Drift and crystal growth in an amorphous plug: the resistance maximum

In the model treated here, an amorphous plug in a crystalline current path sets the resistance of a phase-change memory cell. Two processes act on the plug during a bake. Structural relaxation raises the resistivity of the amorphous phase, and crystal growth from the ends shortens the plug. The first raises the resistance and the second lowers it. The time at which they balance, and the crystallised fraction at that time, follow from a one-dimensional calculation.

1. Premises and conventions

(a) Geometry. The plug fills a current path of constant cross-section A. Its two boundaries with the crystal are planes normal to the current, and the current density is uniform over A. At t = 0 the plug has length u.

(b) Growth. The cell is at the constant bake temperature T from t = 0 onward. The two boundaries advance into the plug at constant speeds v₁ and v₂, and v = v₁ + v₂ > 0 is the total rate of shortening. No crystals nucleate inside the plug. The crystallised length equals the amorphous length consumed.

(c) Drift. The amorphous resistivity is uniform along the plug and follows the power law

ρₐ(t) = ρ₀ (t/t₀)^ν, t ≥ t₀, (1)

with a constant exponent ν > 0. Here t₀ > 0 is the time of the first reading, and ρ₀ is the resistivity at that time. The plug is formed at t = 0, so drift and growth share one time origin. The advancing boundaries do not alter the drift of the material that remains.

(d) Reading. The resistance R is the ohmic resistance, read at the bake temperature.

(e) Crystal resistance. The resistivity of the crystallised part is set to zero in Sections 2 to 5. Section 6 restores it. Other series resistances are left out.

2. The resistance as a function of time

By premise (b) the boundaries remove a length v₁t + v₂t = vt in the time t. The remaining amorphous length is

L(t) = u − vt, 0 ≤ t ≤ t_c, with t_c = u/v. (2)

At t_c the boundaries meet and the plug is gone. The first reading is taken before that, t₀ < t_c.

For a uniform current density in a conductor of constant cross-section, R = ρₐL/A. With (1) and (2),

R(t) = (ρ₀u/A) (t/t₀)^ν (1 − vt/u), t₀ ≤ t ≤ t_c. (3)

Because A is constant, the crystallised volume fraction equals the crystallised length fraction,

x = vt/u = t/t_c. (4)

Substituting t = x t_c in (3) gives

R = Rₛ x^ν (1 − x), Rₛ = (ρ₀u/A)(t_c/t₀)^ν. (5)

The prefactor Rₛ does not depend on x. The shape of the curve as a function of x is therefore set by ν, while u and v enter through the time scale t_c and the prefactor.

3. The maximum

Differentiate (5) with the product rule:

dR/dx = Rₛ [ν x^(ν−1) (1 − x) − x^ν]
= Rₛ x^(ν−1) [ν(1 − x) − x]
= Rₛ x^(ν−1) [ν − (1 + ν)x]. (6)

For x > 0 the factor Rₛ x^(ν−1) is positive, so the sign of dR/dx is the sign of the last bracket. This bracket is linear in x with the negative slope −(1 + ν). It vanishes at

x* = ν/(1 + ν). (7)

It is positive for x < x* and negative for x > x*. Since 0 < x* < 1, the zero lies before the plug disappears. With t = xu/v from (4), the corresponding time is

t* = νu/[(1 + ν)v]. (8)

The power law (1) starts at t₀, which leaves two cases.

If t₀ < t*, the resistance rises from t₀ to t* and falls from t* to t_c. The point t* is then the single maximum on the whole interval.

If t₀ ≥ t*, the resistance falls from the first reading onward, and the largest value is R(t₀). The condition for an interior maximum is thus vt₀/u < ν/(1 + ν).

The balance can also be read from relative rates. For t < t_c the logarithmic derivative of (3) is

(1/R) dR/dt = ν/t − v/(u − vt). (9)

The first term is the relative rate at which drift raises the resistivity, and it decreases with time. The second is the relative rate at which growth shortens the plug, and it increases with time because the same absolute rate v acts on an ever shorter length. The two rates are equal at t*. Setting them equal gives ν(u − vt) = vt, which is (8) again.

Neither ρ₀ nor A appears in t*. The reference time t₀ is absent as well, because a change of t₀ at fixed ρ₀ rescales the power law by a constant factor. The crystallised fraction x* is free of u and v too.

4. Height and shape of the peak

From here on t₀ < t*. At the maximum 1 − x* = 1/(1 + ν). Inserting this and (7) in (5) gives the peak resistance

R* = Rₛ ν^ν/(1 + ν)^(1+ν). (10)

Relative to the first reading, with x₀ = vt₀/u, equation (3) gives

R*/R(t₀) = (t*/t₀)^ν / [(1 + ν)(1 − x₀)]. (11)

A plug that drifted without growth would have the resistance (ρ₀u/A)(t*/t₀)^ν at the time t*. The actual peak is this value times 1/(1 + ν), which is the fraction of the plug that remains.

The whole curve takes a compact form in the scaled time θ = t/t*. From (4) and (7), x = θν/(1 + ν), and therefore

(1 − x)/(1 − x*) = (1 + ν)[1 − θν/(1 + ν)] = 1 + ν − νθ.

Dividing (5) by its value at the peak then gives

R/R* = θ^ν [1 + ν(1 − θ)], t₀/t* ≤ θ ≤ (1 + ν)/ν. (12)

On double logarithmic axes the local slope of the curve is t times (9):

S = d ln R/d ln t = ν − x/(1 − x). (13)

For 0 < x < 1 this slope is smaller than ν. An apparent drift exponent read from the local slope during growth therefore lies below ν. Equation (13) can be solved for the crystallised fraction. From x/(1 − x) = ν − S it follows that

x = (ν − S)/(1 + ν − S). (14)

If ν is known, a measured slope gives the crystallised fraction. The case S = 0 returns x*.

The curvature at the peak follows from one more derivative. Since x is proportional to t, d/d ln t = x d/dx, and

dS/d ln t = −x/(1 − x)². (15)

At x* this equals −[ν/(1 + ν)](1 + ν)² = −ν(1 + ν). The Taylor expansion of ln R about the peak, to second order in ln(t/t*), is therefore

ln(R/R*) = −½ ν(1 + ν) [ln(t/t*)]² + … (16)

A smaller drift exponent gives a smaller curvature of ln R at the maximum on the logarithmic time axis.

5. What the peak time reveals

Growth rate. Equation (8) can be solved for the rate:

v = νu/[(1 + ν)t*]. (17)

The initial length u, the exponent ν and the observed peak time thus determine v. To find the effect of an error in ν at fixed u and t*, take the logarithm of (17) and differentiate:

d ln v/dν = 1/ν − 1/(1 + ν) = 1/[ν(1 + ν)].

To first order, a relative error δν/ν therefore produces the relative error

δv/v = (δν/ν)/(1 + ν). (18)

Meaning of a rising resistance. For t₀ < t < t* the resistance increases although the plug shortens throughout. A rising resistance is therefore compatible with continuing crystal growth. In this model t* marks the moment at which growth overtakes drift. Growth itself began at t = 0.

Temperature. Let the growth rate follow an Arrhenius law with activation energy E > 0 between two bake temperatures T₁ and T₂, and let ν and u be the same at both. Then

v(T₂)/v(T₁) = exp[(E/k)(1/T₁ − 1/T₂)], (19)

where k is the Boltzmann constant. By (8), t* is inversely proportional to v, so

t*(T₂) = t*(T₁) exp[−(E/k)(1/T₁ − 1/T₂)]. (20)

A plot of ln t* against 1/(kT) is then a straight line of slope E. The crystallised fraction at the peak stays at ν/(1 + ν), because v does not enter it.

6. Finite resistance of the crystallised part

Now give the crystallised length vt a constant resistivity ρ_c, with 0 < ρ_c < ρ₀. The two parts are in series:

R(t) = [ρₐ(t)(u − vt) + ρ_c vt]/A. (21)

A constant series resistance elsewhere in the cell would add a constant to (21) and would leave its derivative unchanged. Define the resistivity ratio

r(t) = ρ_c/ρₐ(t) = r₀ (t/t₀)^(−ν), r₀ = ρ_c/ρ₀ < 1. (22)

From (1), dρₐ/dt = νρₐ/t. Differentiating (21) gives

A dR/dt = νρₐ(u − vt)/t − ρₐv + ρ_c v
= (ρₐu/t) [ν(1 − x) − x + r x]
= (ρₐu/t) [ν − x(1 + ν − r)]. (23)

The sign of dR/dt is therefore the sign of ν − g, where g(x) = x(1 + ν − r). Here r is a function of x proportional to x^(−ν), so that dr/dx = −νr/x and

dg/dx = 1 + ν − r + νr = 1 + ν − (1 − ν)r. (24)

Since 0 < r < 1, the product (1 − ν)r is less than 1, and dg/dx is positive. The function g increases and reaches 1 + ν − r > ν at x = 1. If g(x₀) < ν at the first reading, g passes through ν once. The resistance then has a single maximum, located by

x = ν/(1 + ν − r), (25)

with r taken at the maximum itself. Because r decreases with time, its value there lies between 0 and r₀. The peak position is therefore bracketed:

ν/(1 + ν) < x < ν/(1 + ν − r₀). (26)

The crystal resistance delays the maximum, and the upper bound limits the delay. For r₀ → 0 the two bounds coincide and (7) is recovered.

7. Numerical illustration

Consider a model cell with a Ge₂Sb₂Te₅ plug of initial length u = 20 nm, baked at 400 K and first read at t₀ = 1 s. The drift exponent ν = 0.1 and the total growth rate v = 0.001 nm/s at this temperature are assumed. The results below are those of the model and are not material data for the compound.

The growth fronts would meet at t_c = u/v = 20000 s. Equation (7) gives a crystallised fraction at the peak of

x* = ν/(1 + ν) = 9.09 %,

which corresponds to a consumed length of 1.82 nm. Equation (8) gives the peak time

t* = νu/[(1 + ν)v] = 1820 s.

This is later than t₀, so the maximum is an interior one. By (11) the peak resistance is 1.93 times the first reading.

The resistance with both processes at first stays close to the curve for drift alone, then bends away from it, passes its maximum at t* and falls steeply. Plotted is R/R(t₀) from (3) against time for u = 20 nm, ν = 0.1 and v = 0.001 nm/s, together with the curves for drift without growth and for growth at constant resistivity; the time axis ends shortly before t_c.

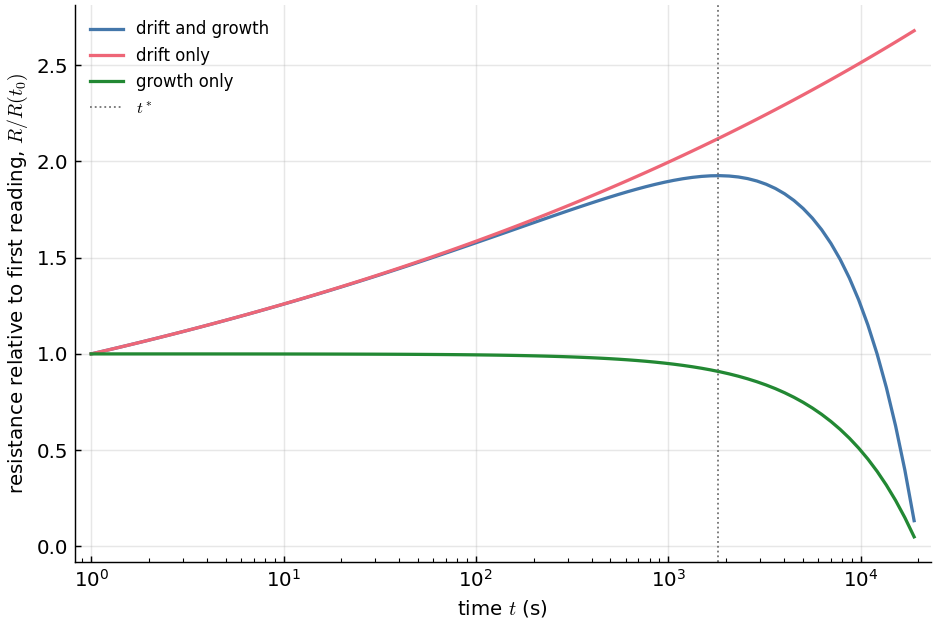

Equations (4), (12) and (13) give the course of the resistance around the peak:

t/t* | crystallised fraction (%) | R/R* | slope S
1/4 | 2.27 | 0.936 | 0.0767
1 | 9.09 | 1 | 0
4 | 36.4 | 0.804 | −0.471

After the peak the resistance falls back to its first reading when x^ν(1 − x) = x₀^ν(1 − x₀) with x > x*. The numerical solution is x = 0.610, reached at t = 1.22 × 10⁴ s. More than half of the plug has then crystallised, although the resistance equals its value at t₀.

For the effect of the crystallised part, assume a resistivity ratio r₀ = 0.01. Solving (25) together with (22) moves the peak from 1818.2 s to 1826.0 s, a delay of 0.43 %.

Finally, assume an activation energy E = 2 eV for growth and the same ν at a bake temperature of 410 K. Equation (20), with the crystal resistivity again set to zero, shortens the peak time by a factor of 4.12, to 442 s. The crystallised fraction at the peak remains 9.09 %.